## Appendix: Galvanic recess of an aluminium line coupled to titanium nitride

**Premises.** A polished aluminium line of exposed area $A_a$ is in electrical contact with titanium nitride of exposed area $A_c$ under an aerated cleaning solution. The model has two uniform electrodes with a constant area ratio $r=A_c/A_a$ and no ohmic drop, so that they share one potential $E$. The line's single reaction is dissolution, which releases $n$ electrons per atom. The nitride is taken to be inert, and its single reaction is

$$\mathrm{O_2+2H_2O+4e^-\to4OH^-}.$$

Oxygen reaches it by steady one-dimensional diffusion, with coefficient $D$, across a layer of thickness $\delta$. Its molar concentration is $c$ outside the layer and $c_s$ at the nitride. Both current densities are counted positive.

**General statement.** The steady concentration profile is linear, so Fick's law gives the cathodic current density

$$j_c=j_L\left(1-\frac{c_s}{c}\right),\qquad j_L=\frac{4FDc}{\delta},$$

with $F$ the Faraday constant. Charge conservation requires $A_aj_a=A_cj_c$. By Faraday's law, a metal of molar mass $M$ and density $\rho$ recedes at $v=Mj_a/(nF\rho)$. Hence

$$v=v_L\left(1-\frac{c_s}{c}\right),\qquad v_L=\frac{M}{n\rho}\,\frac{4Dc}{\delta}\,\frac{A_c}{A_a}.\tag{1}$$

When diffusion limits the cathode, $c_s\to0$ and $v=v_L$, proportional to the area ratio.

**Two-electrode solution.** To determine $c_s$, assume irreversible Tafel kinetics with the same potential scale $b$ on both electrodes, and write $x=e^{E/b}$. Oxygen is consumed at the rate $kc_s$ per unit area, with $k\propto1/x$. Choose the zero of $E$ where $k=D/\delta$, and let $j_0$ be the anodic current density at that potential:

$$k=\frac{D}{\delta x},\qquad j_a=j_0x.$$

The oxygen balance $D(c-c_s)/\delta=kc_s$ gives $c_s/c=x/(1+x)$, so $j_c=j_L/(1+x)$. Charge conservation becomes a quadratic,

$$x(1+x)=\lambda,\qquad\lambda=\frac{rj_L}{j_0},$$

with positive root $x=(\sqrt{1+4\lambda}-1)/2$. Therefore

$$v=\eta v_L,\qquad\eta=\frac{1}{1+x}=\frac{2}{1+\sqrt{1+4\lambda}},\tag{2}$$

independent of $b$. The local exponent of the area dependence is

$$p=\frac{d\ln v}{d\ln r}=\frac12\left(1+\frac{1}{\sqrt{1+4\lambda}}\right).$$

**Comparison.** Equation (2) satisfies $1-\eta=\lambda\eta^2$, so $v$ lies below $v_L$ by a fraction smaller than $\lambda$. For $\lambda\to0$ the model reproduces the diffusion-limited law, with $\eta=p=1$. For $\lambda\gg1$ the anode needs so high a potential that oxygen is no longer depleted at the cathode. Then $\eta\simeq\lambda^{-1/2}$, and $v$ grows as $\sqrt r$. The fractional shortfall $1-\eta$ is at most $\epsilon$ when

$$r\le\frac{j_0}{j_L}\,\frac{\epsilon}{(1-\epsilon)^2}.\tag{3}$$

**Numbers.** The assumed model parameters are $n$ = 3, $M/\rho$ = 10 cm³/mol, $D$ = 2 × 10⁻⁵ cm²/s, $c$ = 0.25 mol/m³, $\delta$ = 100 µm and $j_0$ = 1000 A/m². They give $j_L$ = 1.93 A/m² and the following rates for the model line.

| $r$ | $\lambda$ | $v_L$ (nm/s) | $v$ (nm/s) | $\eta$ | $p$ |
|---|---|---|---|---|---|
| 1 | 0.00193 | 0.0667 | 0.0665 | 0.998 | 0.998 |
| 10 | 0.0193 | 0.667 | 0.654 | 0.981 | 0.982 |
| 100 | 0.193 | 6.67 | 5.72 | 0.858 | 0.876 |
| 1000 | 1.93 | 66.7 | 33.7 | 0.506 | 0.669 |

By (3), the recess rate stays within 10% of the proportional law $v_L$ up to $r$ = 64. At $r$ = 1000 it is about half of $v_L$, and the oxygen concentration at the nitride has risen to about $c/2$.

The area ratio $r$ is varied in the figure, which shows the recess rate (2) and its two limits on logarithmic axes, with $j_L$ = 1.93 A/m², $j_0$ = 1000 A/m² and the other parameters held fixed. The rate follows $v_L\propto r$ closely up to the bound (3) at $r$ = 64, then bends over towards $v_L/\sqrt{\lambda}\propto\sqrt r$. It lies below both limits, which cross at $\lambda=1$, where $r=j_0/j_L$ = 518.

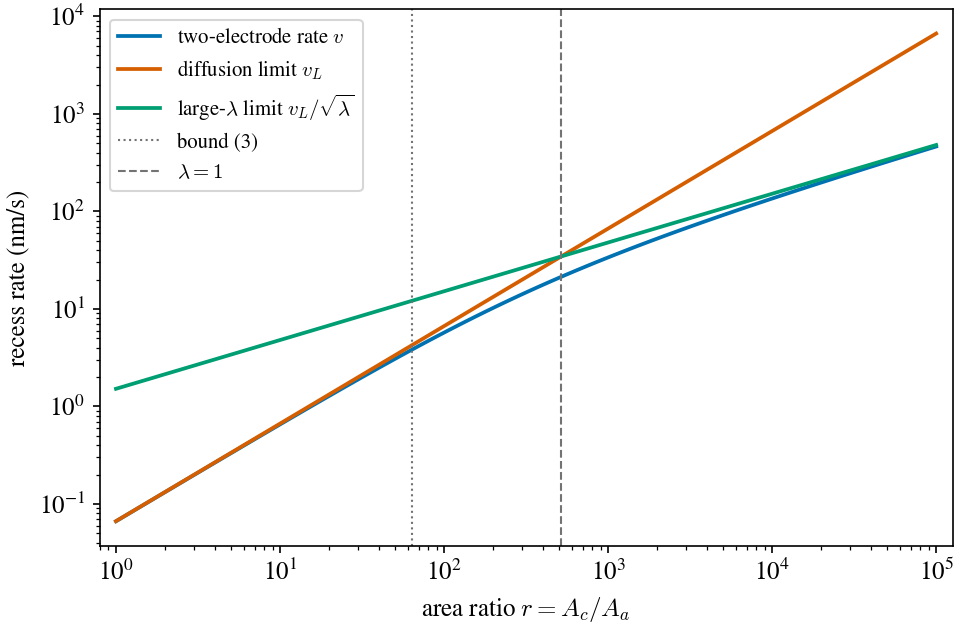

